# Deep acceptors and depletion charge: does $N_A$ count, or the ionised bulk density?

**Question.** I am working out the band bending in Al-doped 4H-SiC at 300 K. The acceptor level lies 0.2 eV above the valence band, so I have to allow for acceptors that are neutral in the bulk. At a contact that bends the bands down by 1.5 eV, should the depletion charge contain the full acceptor density $N_A$ or the smaller density that is ionised in the bulk? Is there a closed expression for the field that covers both regions?

## Answer

The full $N_A$ counts, but the band bending must be reduced by a fixed offset. With the band bending $v$ in units of $kT$ and a bulk parameter $a$, both defined below, the field $E$ obeys

$$\frac{\varepsilon E^2}{2}=kTN_A\left\{\ln\frac{e^{v}+a}{1+a}-\frac{1-e^{-v}}{1+a}\right\}.$$

For large $v$ the brace becomes $v-\ln(1+a)-\frac{1}{1+a}$. The derivation follows.

### 1. Premises and conventions

The semiconductor fills $x\ge 0$, with the contact at $x=0$ and the neutral bulk at $x\to\infty$. I assume:

- thermal equilibrium, so the Fermi level $E_F$ is constant;
- uniform $N_A$, uniform scalar permittivity $\varepsilon$, and no other dopants or traps;
- an acceptor level $E_A$ that stays at a fixed height $\Delta$ above the valence band edge $E_V$;
- Boltzmann statistics for holes, which requires $p\ll N_V$, where $N_V$ is the effective density of states of the valence band;
- an electron density small enough to drop from the charge, which is checked at the end.

The electrostatic potential $\phi$ is zero in the bulk, and $q>0$ is the elementary charge. Define

$$v(x)=\frac{q\phi(x)}{kT}.$$

Electron energies shift by $-q\phi$, so $v>0$ means that the bands bend down. This moves the valence band away from $E_F$ and depletes holes. The value at the contact is $v_s>0$.

### 2. Occupation of the acceptors

A neutral acceptor has $g$ states of equal energy. An ionised one has a single state, holds one more electron and has an energy higher by $E_A$. The grand canonical weights therefore give

$$\frac{N_A^0}{N_A^-}=g\,e^{(E_A-E_F)/kT}.$$

Call this ratio $a$ in the bulk. At band bending $v$, the level $E_A$ is lower by $kTv$, and the ratio becomes $ae^{-v}$. Since $N_A^0+N_A^-=N_A$,

$$N_A^-(v)=\frac{N_A}{1+ae^{-v}}.$$

The valence band edge drops by the same energy, so the hole density is $p=p_be^{-v}$. Bulk neutrality requires $p_b=N_A^-(0)$, hence

$$p(v)=\frac{N_A}{1+a}\,e^{-v}.$$

### 3. The charge density

The charge density is $\rho=q(p-N_A^-)=-qN_A\,s(v)$, with

$$s(v)=\frac{1}{1+ae^{-v}}-\frac{e^{-v}}{1+a}.$$

Over a common denominator this is

$$s(v)=\frac{(1-e^{-v})(1+a+ae^{-v})}{(1+a)(1+ae^{-v})}.$$

Every factor is positive for $v>0$, so the bent region carries negative charge throughout. Also $s(0)=0$, as neutrality demands.

### 4. First integral of Poisson's equation

Poisson's equation is $\varepsilon\phi''=-\rho$. In terms of $v$ it reads

$$L^2v''=s(v),\qquad L^2=\frac{\varepsilon kT}{q^2N_A}.$$

Multiply by $v'$. The left side becomes the derivative of $L^2v'^2/2$. The right side becomes the derivative of

$$G(v)=\int_0^v s(u)\,du.$$

Integrate from $x$ to infinity, where $v$ and $v'$ both vanish:

$$\frac{L^2v'^2}{2}=G(v).$$

The field is $E=-\phi'=-(kT/q)v'$. Therefore

$$\frac{\varepsilon E^2}{2}=\frac{\varepsilon}{2}\left(\frac{kT}{q}\right)^2v'^2=\varepsilon\left(\frac{kT}{q}\right)^2\frac{G}{L^2}=kTN_A\,G(v).$$

Two elementary integrals remain. For the acceptors, multiply numerator and denominator by $e^u$:

$$\int_0^v\frac{du}{1+ae^{-u}}=\int_0^v\frac{e^u\,du}{e^u+a}=\ln\frac{e^v+a}{1+a}.$$

For the holes,

$$\int_0^v\frac{e^{-u}}{1+a}\,du=\frac{1-e^{-v}}{1+a}.$$

Their difference is

$$G(v)=\ln\frac{e^v+a}{1+a}-\frac{1-e^{-v}}{1+a},$$

which proves the formula at the top for all $v\ge0$ under the stated premises.

### 5. Sign of the field and total charge

Because $s>0$ for $v>0$, also $G>0$ there. Hence $v'$ cannot vanish or change sign while $v>0$. It must be negative, since $v$ falls from $v_s$ to zero. The field thus points into the semiconductor:

$$E=+\sqrt{\frac{2kTN_AG(v)}{\varepsilon}}.$$

Gauss's law between $x=0$ and the field-free bulk gives the charge per area of the semiconductor, $Q=-\varepsilon E(0)$, so

$$|Q|=\sqrt{2\varepsilon kTN_A\,G(v_s)}.$$

### 6. Small band bending

Expanding about $v=0$, where $G(0)=G'(0)=0$, gives

$$G(v)\approx\frac{1+2a}{2(1+a)^2}\,v^2.$$

Then $v'=-v/\lambda$, and the potential decays exponentially with the length

$$\lambda=L\,\frac{1+a}{\sqrt{1+2a}}.$$

In this regime the bulk occupation does enter the screening.

### 7. Large band bending

Factor $e^v$ out of the logarithm:

$$G(v)=v-v_0+r(v),\qquad v_0=\ln(1+a)+\frac{1}{1+a},$$

$$r(v)=\ln(1+ae^{-v})+\frac{e^{-v}}{1+a}.$$

Since $\ln(1+y)\le y$ for $y\ge0$, the remainder satisfies

$$0<r(v)\le\left(a+\frac{1}{1+a}\right)e^{-v}.$$

When this bound is much smaller than $v_s-v_0$, the remainder can be dropped:

$$|Q|\approx\sqrt{2\varepsilon kTN_A(v_s-v_0)}.$$

In terms of the contact potential $\phi_s=kTv_s/q$ and the offset $\phi_0=kTv_0/q$,

$$Q^2\approx2q\varepsilon N_A(\phi_s-\phi_0).$$

The slope of $Q^2$ against $\phi_s$ contains the full $N_A$. Incomplete ionisation in the bulk enters through the offset.

The two parts of $v_0$ can be identified by writing the charge missing from a fully ionised, hole-free layer:

$$1-s(v)=\frac{ae^{-v}}{1+ae^{-v}}+\frac{e^{-v}}{1+a}.$$

The first term is the neutral fraction of the acceptors, and its integral from zero to infinity is $\ln(1+a)$. The second comes from the remaining holes and integrates to $1/(1+a)$. Their sum is $v_0$.

For complete ionisation, $a=0$ and $v_0=1$. Because

$$\frac{dv_0}{da}=\frac{a}{(1+a)^2}\ge0,$$

a larger neutral fraction in the bulk increases the offset and lowers the charge at fixed $v_s$ and $N_A$.

### 8. Finding $a$ from the doping

The bulk relation $p_b=N_Ve^{-(E_F-E_V)/kT}$ eliminates $E_F$ from $a$:

$$a=g\,e^{\Delta/kT}\frac{p_b}{N_V}=\frac{p_b}{p_1},\qquad p_1=\frac{N_V}{g}e^{-\Delta/kT}.$$

Insert $p_b=N_A/(1+a)$ to obtain $a(1+a)=N_A/p_1$. The positive root is

$$a=\frac{1}{2}\left(\sqrt{1+\frac{4N_A}{p_1}}-1\right).$$

### 9. Numbers for your contact

Take $T=$ 300 K, $\Delta=$ 0.2 eV, a downward band bending of 1.5 eV and $N_A=$ 10¹⁸ cm⁻³. The model also needs these assumed parameters: $g=$ 4, $N_V=$ 2.5 × 10¹⁹ cm⁻³ and relative permittivity 10. The results below belong to this model of Al-doped 4H-SiC.

**Bulk.** The formulas of section 8 give $p_1=$ 2.73 × 10¹⁵ cm⁻³ and $a=$ 18.6. The ionised fraction is $1/(1+a)=$ 5.09 %, so $p_b=$ 5.09 × 10¹⁶ cm⁻³. The ratio $p_b/N_V=$ 0.00204 is consistent with Boltzmann statistics. Half the acceptors are ionised where $ae^{-v}=1$, at a band bending of $kT\ln a=$ 75.6 meV.

**Contact.** The total band bending is $v_s=$ 58.0, and the offset is $v_0=$ 3.03, or $\phi_0=$ 78.3 mV. This gives $G(v_s)=$ 55.0. The bound on the remainder is 1.2 × 10⁻²⁴, so the large-$v$ formula applies. The field at the contact is

$E(0)=$ 7.17 × 10⁵ V/cm,

and the charge per area, divided by $q$, is

$|Q|/q=$ 3.96 × 10¹² cm⁻².

A fully ionised, hole-free layer with this charge would have the width $|Q|/(qN_A)=$ 39.6 nm.

**The two candidate densities.** For comparison, use the large-$v$ formula for complete ionisation, whose offset is 1:

| Expression | $\lvert Q\rvert/q$ in cm⁻² |
|---|---|
| Full $N_A$, offset $v_0$ (this derivation) | 3.96 × 10¹² |
| Full $N_A$, offset 1 | 4.04 × 10¹² |
| $p_b$ in place of $N_A$, offset 1 | 9.11 × 10¹¹ |

Using the ionised bulk density would underestimate the charge by a factor of 4.35. Using the full $N_A$ without the corrected offset would overestimate it by 1.8 %.

Compared with the estimate that puts $p_b$ in place of $N_A$, the full result for $Q^2/q^2$ rises much more steeply with band bending once past its curved start. The plot holds $T=$ 300 K, $N_A=$ 10¹⁸ cm⁻³ and the other model parameters at the values above. The full curve joins the straight line of the large-$v$ formula, whose extrapolation crosses zero at $q\phi_0=$ 78.3 meV.

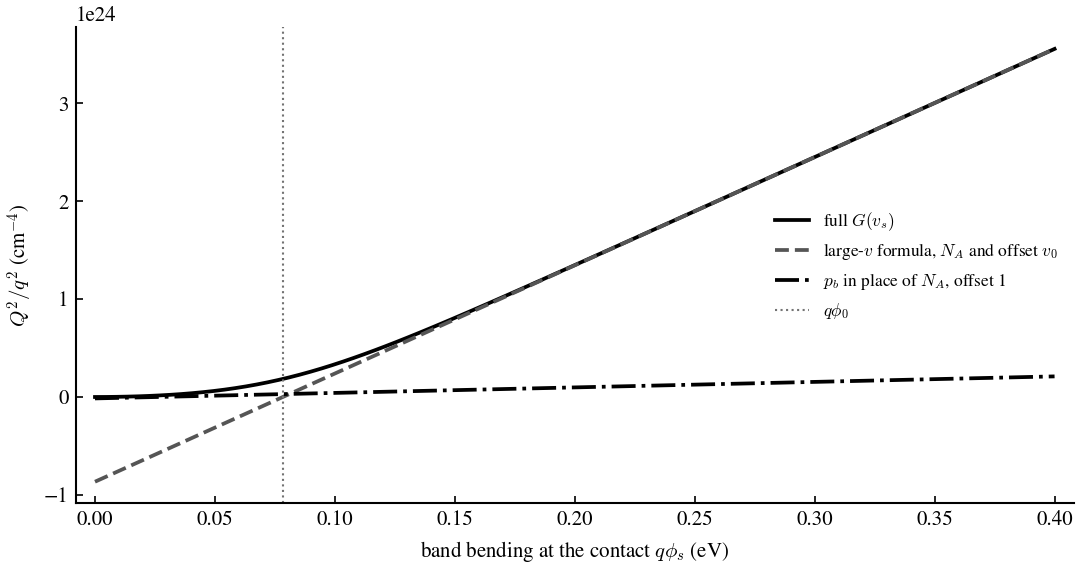

**Electrons.** The compiled band gap of 4H-SiC is 3.26 eV (Deguchi 2016). The source states no temperature, and I use the value at 300 K. With an assumed conduction-band effective density of states $N_C=$ 1.5 × 10¹⁹ cm⁻³, the electron density implied at the contact is

$$n_s=\frac{N_CN_V}{p_b}\,e^{-E_g/kT+v_s}.$$

The electron density grows with $v$, so $n_s$ is its largest value. Electrons would therefore contribute at most $v_sn_s/N_A=$ 1.2 × 10⁻²⁴ to the integral $G(v_s)$, which justifies leaving them out here.

So for your contact, keep the full acceptor density and subtract 78.3 mV from the contact potential:

$$|Q|\approx\sqrt{2q\varepsilon N_A(\phi_s-\phi_0)}.$$